\section{Band-gap cost of an intrinsically screened pair of charged walls}
\label{app:gapcost}

\subsection{Result, geometry and conventions}

A head-to-head wall and a tail-to-tail wall bound a reversed domain in an insulating ferroelectric. When the pair is screened by electrons and holes taken from the ferroelectric itself, it holds
\begin{equation}
n_\infty=\frac{2P}{q}
\label{eq:ninf}
\end{equation}
electrons per unit area at the first wall and equally many holes per unit area at the second. The creation of these carriers costs, per unit area of the pair,
\begin{equation}
W_\infty=\frac{2PE_g}{q}.
\label{eq:winf}
\end{equation}
Here $q>0$ is the elementary charge, $E_g$ is the band gap as an energy, and $P>0$ is the magnitude of the spontaneous polarisation component along the wall normal. The area counted is that of one wall, and $W_\infty$ covers both walls together.

The setting is a charged wall pair in BiFeO$_3$, represented by a model ferroelectric whose parameters are assumed. The walls are planes normal to $x$. The normal component of the spontaneous polarisation, $P_s(x)$, equals $+P$ far to the left, $-P$ inside the reversed domain and $+P$ far to the right. The head-to-head wall is centred at $x=0$ and the tail-to-tail wall at $x=L$. Polarisation components parallel to the walls depend on $x$ alone, so they have no divergence and carry no bound charge.

The displacement is written as
\begin{equation}
D=\varepsilon E+P_s ,
\label{eq:D}
\end{equation}
where $\varepsilon$ is the background permittivity, which excludes the switching of $P_s$ and has the same value in both domains. Electrodes far from the pair carry a fixed charge per area that gives $D=P$, and hence $E=0$, in the outer domains. Because this charge is fixed, the external circuit does no electrical work while the pair is formed.

The cost is defined as the change in band-gap energy plus the change in field energy, relative to a single domain without carriers. At fixed $P_s$, the work density $E\,dD=\varepsilon E\,dE$ integrates to the field energy density $\varepsilon E^2/2$. The local energy of the polarisation profile, which forms the bare wall energy, is not part of this cost. The temperature is zero, and carriers are placed at the band edges without kinetic energy.

\subsection{First derivation: local neutrality and a count of electrons}

This route examines the fully screened state itself. The walls may have any finite width, provided that $P_s$ falls monotonically from $+P$ to $-P$ through the first wall and rises monotonically back to $+P$ through the second.

\paragraph{Number of carriers.} Let $n(x)$ and $p(x)$ be the volume densities of electrons and holes. Gauss's law reads
\begin{equation}
\frac{dD}{dx}=q\,[p(x)-n(x)] .
\label{eq:gauss}
\end{equation}
Inserting Eq.~\eqref{eq:D} gives
\begin{equation}
\varepsilon\frac{dE}{dx}=q\,[p(x)-n(x)]-\frac{dP_s}{dx}.
\label{eq:poisson}
\end{equation}
Full screening means that the right-hand side vanishes at every $x$. In the head-to-head wall $dP_s/dx\le 0$, so the bound charge density $-dP_s/dx$ is positive and electrons compensate it. In the tail-to-tail wall the signs are reversed and holes compensate it. With one type of carrier in each wall,
\begin{equation}
n(x)=-\frac1q\frac{dP_s}{dx}\quad\text{(head-to-head)},\qquad
p(x)=\frac1q\frac{dP_s}{dx}\quad\text{(tail-to-tail)}.
\label{eq:profiles}
\end{equation}
Integration through the first wall gives the electron number per area,
\begin{equation}
\int n\,dx=\frac{P-(-P)}{q}=\frac{2P}{q},
\label{eq:electrons}
\end{equation}
and integration through the second gives
\begin{equation}
\int p\,dx=\frac{P-(-P)}{q}=\frac{2P}{q}.
\label{eq:holes}
\end{equation}
The wall width has dropped out, because each integral depends on the end values of $P_s$ alone. The two numbers agree, so the carriers can be supplied by promoting electrons from the valence band to the conduction band, with no charge drawn from dopants or electrodes. This is Eq.~\eqref{eq:ninf}.

\paragraph{Energy of the carriers.} Under full screening, Eq.~\eqref{eq:poisson} reduces to $dE/dx=0$. The field vanishes in the outer domains, so it vanishes throughout the pair. The electrostatic potential then has one constant value $\phi_0$, and the band edges are flat at $E_c-q\phi_0$ and $E_v-q\phi_0$, with $E_c-E_v=E_g$.

Before the pair is formed, the valence band is full and the conduction band is empty. Afterwards, $n_\infty$ electrons per area have left the valence-band edge near the tail-to-tail wall and occupy the conduction-band edge near the head-to-head wall. The change in band energy is
\begin{equation}
n_\infty(E_c-q\phi_0)-n_\infty(E_v-q\phi_0)=n_\infty E_g .
\label{eq:band}
\end{equation}
The constant potential cancels, so the distance between an electron and the hole it left behind does not enter. The field energy is zero before and after. The whole cost is therefore
\begin{equation}
W=n_\infty E_g=\frac{2PE_g}{q},
\label{eq:route1}
\end{equation}
which is Eq.~\eqref{eq:winf}. The factor 2 comes from the polarisation step $2P$ at one wall. The second wall does not double the cost, since one promotion supplies both an electron for the first wall and a hole for the second.

\paragraph{Net dipole moment.} The reversal of the domain changes the polarisation moment per area by $\int(P_s-P)\,dx$. The carriers add the moment $\int x\,q(p-n)\,dx=\int x\,(dP_s/dx)\,dx$. Integration by parts gives
\begin{equation}
\int_{-\infty}^{\infty} x\frac{dP_s}{dx}\,dx
=\Bigl[x(P_s-P)\Bigr]_{-\infty}^{\infty}-\int_{-\infty}^{\infty}(P_s-P)\,dx ,
\label{eq:moment}
\end{equation}
where the bracket vanishes if $P_s$ approaches $P$ faster than $1/|x|$. The two moments cancel. A fully screened pair thus has no net dipole moment along $x$, and a uniform field applied along $x$ does not pay for its formation.

\subsection{Second derivation: work of pulling the walls apart}

This route does not start from the fully screened state. It starts from a single domain, opens a reversed domain of zero thickness, and increases the thickness $L$ reversibly. The cost is the mechanical work done on the walls. Both walls and their carriers are now treated as sheets of zero thickness.

\paragraph{Field and pressure.} Let $\nu$ be the number of electrons per area on the head-to-head wall, with the same number of holes on the tail-to-tail wall. The displacement in the outer domains is $P$. Across the first wall it changes by the free charge $-q\nu$, so inside the reversed domain
\begin{equation}
\varepsilon E-P=P-q\nu,\qquad
E=\frac{2P-q\nu}{\varepsilon}.
\label{eq:field}
\end{equation}
For $q\nu<2P$ the field points from the head-to-head wall to the tail-to-tail wall.

Let $L$ increase by $dL$ at fixed $\nu$. Equation~\eqref{eq:field} shows that $E$ stays the same, while a further slab of thickness $dL$ passes from zero field to field $E$. The work required per area is $p_w\,dL$, with
\begin{equation}
p_w=\frac{\varepsilon E^2}{2}.
\label{eq:pressure}
\end{equation}
The walls attract each other with this pressure. It equals the net charge $\varepsilon E$ of a wall times $E/2$, the mean of the fields on its two sides.

\paragraph{Exchange of carriers.} The potential at the head-to-head wall is higher than at the tail-to-tail wall by $V=EL$, which lowers the energy of an electron there by $qV$. Moving an electron from the valence-band edge at the tail-to-tail wall to the conduction-band edge at the head-to-head wall therefore costs
\begin{equation}
\mu=E_g-qEL .
\label{eq:transfer}
\end{equation}
If $\mu>0$ at $\nu=0$, no carriers form. If $\mu<0$, transfer lowers the energy and continues until the carriers have reduced $E$ enough to give $\mu=0$. In equilibrium there are thus two stages, and in neither does carrier exchange contribute work: in the first there is no exchange, and in the second each transfer costs $\mu=0$.

\paragraph{Stage one: no carriers.} With $\nu=0$ the field is $2P/\varepsilon$ and the potential drop grows in proportion to $L$. The stage ends when $qEL=E_g$, at the thickness
\begin{equation}
L_0=\frac{\varepsilon E_g}{2Pq}.
\label{eq:L0}
\end{equation}
The work done up to this point is
\begin{equation}
W_1=\int_0^{L_0}\frac{2P^2}{\varepsilon}\,dL
=\frac{2P^2L_0}{\varepsilon}=\frac{PE_g}{q}.
\label{eq:W1}
\end{equation}

\paragraph{Stage two: potential drop pinned at the gap.} For $L>L_0$ the condition $\mu=0$ fixes $E=E_g/(qL)$. Equation~\eqref{eq:field} then gives the number of carriers,
\begin{equation}
\nu(L)=\frac{2P}{q}-\frac{\varepsilon E_g}{q^2L}
=\frac{2P}{q}\left(1-\frac{L_0}{L}\right),
\label{eq:nuL}
\end{equation}
which tends to $2P/q$ as $L\to\infty$. The work done in this stage is
\begin{equation}
W_2=\int_{L_0}^{\infty}\frac{\varepsilon E_g^2}{2q^2L^2}\,dL
=\frac{\varepsilon E_g^2}{2q^2L_0}=\frac{PE_g}{q}.
\label{eq:W2}
\end{equation}

\paragraph{Total.} The sum is
\begin{equation}
W_1+W_2=\frac{2PE_g}{q},
\label{eq:route2}
\end{equation}
again Eq.~\eqref{eq:winf}. Half of the cost is paid before the first carrier appears and half while the screening charge builds up. The permittivity sets the length $L_0$ but cancels from both parts of the work.

\subsection{Finite separation and the meaning of leading order}

Stopping the second integral at a finite $L>L_0$ gives the equilibrium cost
\begin{equation}
W(L)=\frac{2PE_g}{q}-\frac{\varepsilon E_g^2}{2q^2L}
=W_\infty\left(1-\frac{L_0}{2L}\right).
\label{eq:WL}
\end{equation}
Equation~\eqref{eq:winf} is therefore the leading term for $L\gg L_0$. The fully screened state of the first derivation costs $W_\infty$ at any separation that leaves the two walls distinct. At finite $L$ the equilibrium state lies lower, because it leaves part of the bound charge unscreened and saves the gap energy of the missing carriers.

The cost has already reached half of $W_\infty$ at $L=L_0$, where the carrier number only begins to rise from zero. The figure shows both equilibrium quantities, as fractions of their fully screened values, against $L/L_0$ at fixed $P$, $E_g$ and $\varepsilon$. Beyond $L_0$ both curves approach 1, and the cost remains closer to its limit than the carrier number.

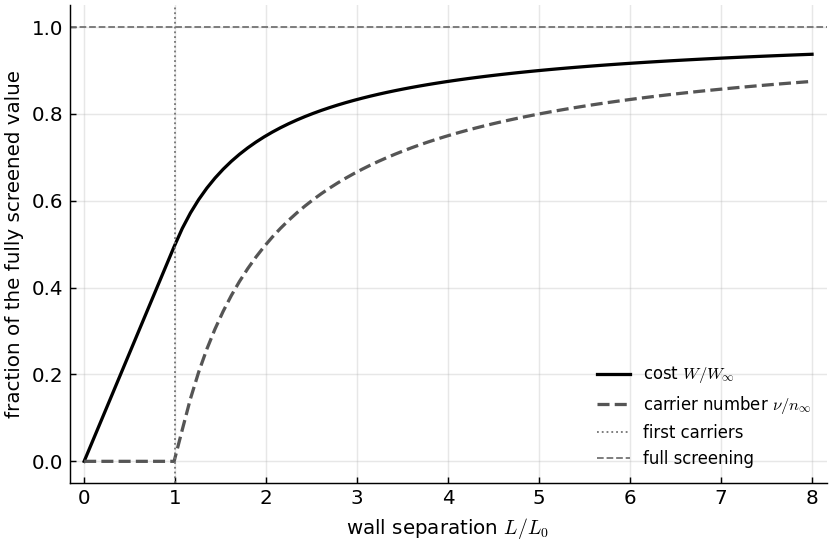

Both statements are contained in the energy of thin walls at given $\nu$ and $L$,
\begin{equation}
U(\nu,L)=\nu E_g+\frac{(2P-q\nu)^2L}{2\varepsilon}.
\label{eq:U}
\end{equation}
Setting $\nu=2P/q$ removes the second term and leaves $W_\infty$. Minimising over $\nu$ at fixed $L$ gives $E_g=qL(2P-q\nu)/\varepsilon$, which is the condition $\mu=0$, and the minimum value is Eq.~\eqref{eq:WL}. The second derivative $q^2L/\varepsilon$ is positive, so this stationary point is a minimum.

The two stages in reduced form are:

\begin{center}
\begin{tabular}{cccc}
\hline
$L/L_0$ & $\nu/n_\infty$ & $p_w/(2P^2/\varepsilon)$ & $W/W_\infty$\\
\hline
1/2 & 0 & 1 & 1/4\\
1 & 0 & 1 & 1/2\\
2 & 1/2 & 1/4 & 3/4\\
4 & 3/4 & 1/16 & 7/8\\
$\infty$ & 1 & 0 & 1\\
\hline
\end{tabular}
\end{center}

\subsection{Values for a model memory layer}

The model layer has an assumed wall-normal polarisation of 0.5 C\,m$^{-2}$, an assumed band gap of 2.5 eV and an assumed relative background permittivity of 50. The results below belong to this model and not to the material.

Equation~\eqref{eq:ninf} gives 6.24 × 10¹⁴ carriers of each sign per cm$^2$, and Eq.~\eqref{eq:winf} gives a cost of 2.50 J\,m$^{-2}$. For a square cell with a side of 50 nm, this amounts to 1.56 × 10⁴ electron-hole pairs and an energy of 6.25 × 10⁻¹⁵ J.

Carriers appear once the walls are more than 1.11 nm apart. At a separation of 100 nm, the equilibrium carrier number is below $n_\infty$ by 1.11 per cent, and the cost is below $W_\infty$ by 0.553 per cent. The residual field between the walls is 2.50 × 10⁷ V\,m$^{-1}$. By Eq.~\eqref{eq:pressure} it draws them together with a pressure of 1.38 × 10⁵ Pa. Retention of the pair at this separation requires wall pinning that withstands at least this pressure.

\subsection{What each route assumes}

\paragraph{Common premises.} Both routes use planar walls, equal and opposite normal polarisation in adjacent domains, a fixed electrode charge that leaves the outer domains free of field, and zero temperature. The carriers come from the ferroelectric alone, without dopants, charged defects or exchange with the electrodes. The gap has the same value at both walls and does not depend on the carrier density. Carrier kinetic energy, including confinement, and binding between carriers and the lattice are set to zero. If these contributions add a constant energy $w$ to each separated electron-hole pair, $E_g$ is replaced by $E_g+w$ in both derivations, and the cost becomes $2P(E_g+w)/q$.

\paragraph{First route.} The count assumes that full screening has been reached at every point. It needs a monotonic polarisation profile in each wall and a reversed domain thick enough for $P_s$ to reach $-P$. It needs no wall width, no value of $\varepsilon$ and no account of how the carriers reached their places. It does not show that the fully screened state is the equilibrium state.

\paragraph{Second route.} The work argument assumes walls and carrier sheets of zero thickness, a linear background response with one $\varepsilon$, and a spontaneous polarisation whose magnitude stays at $P$ in fields up to $2P/\varepsilon$. It also assumes that electrons pass between the walls freely enough to keep $\mu=0$ throughout the second stage. Full screening is not a premise here. It follows from Eq.~\eqref{eq:nuL} in the limit $L\to\infty$.

\paragraph{Independence.} The first route obtains the energy by multiplying a number of promoted electrons by the gap, in a state without field. The second obtains it by integrating a field pressure over distance, and the gap enters through the largest potential drop that the insulator sustains in equilibrium. The routes share Gauss's law and the definition of the cost, but neither uses the energy expression of the other.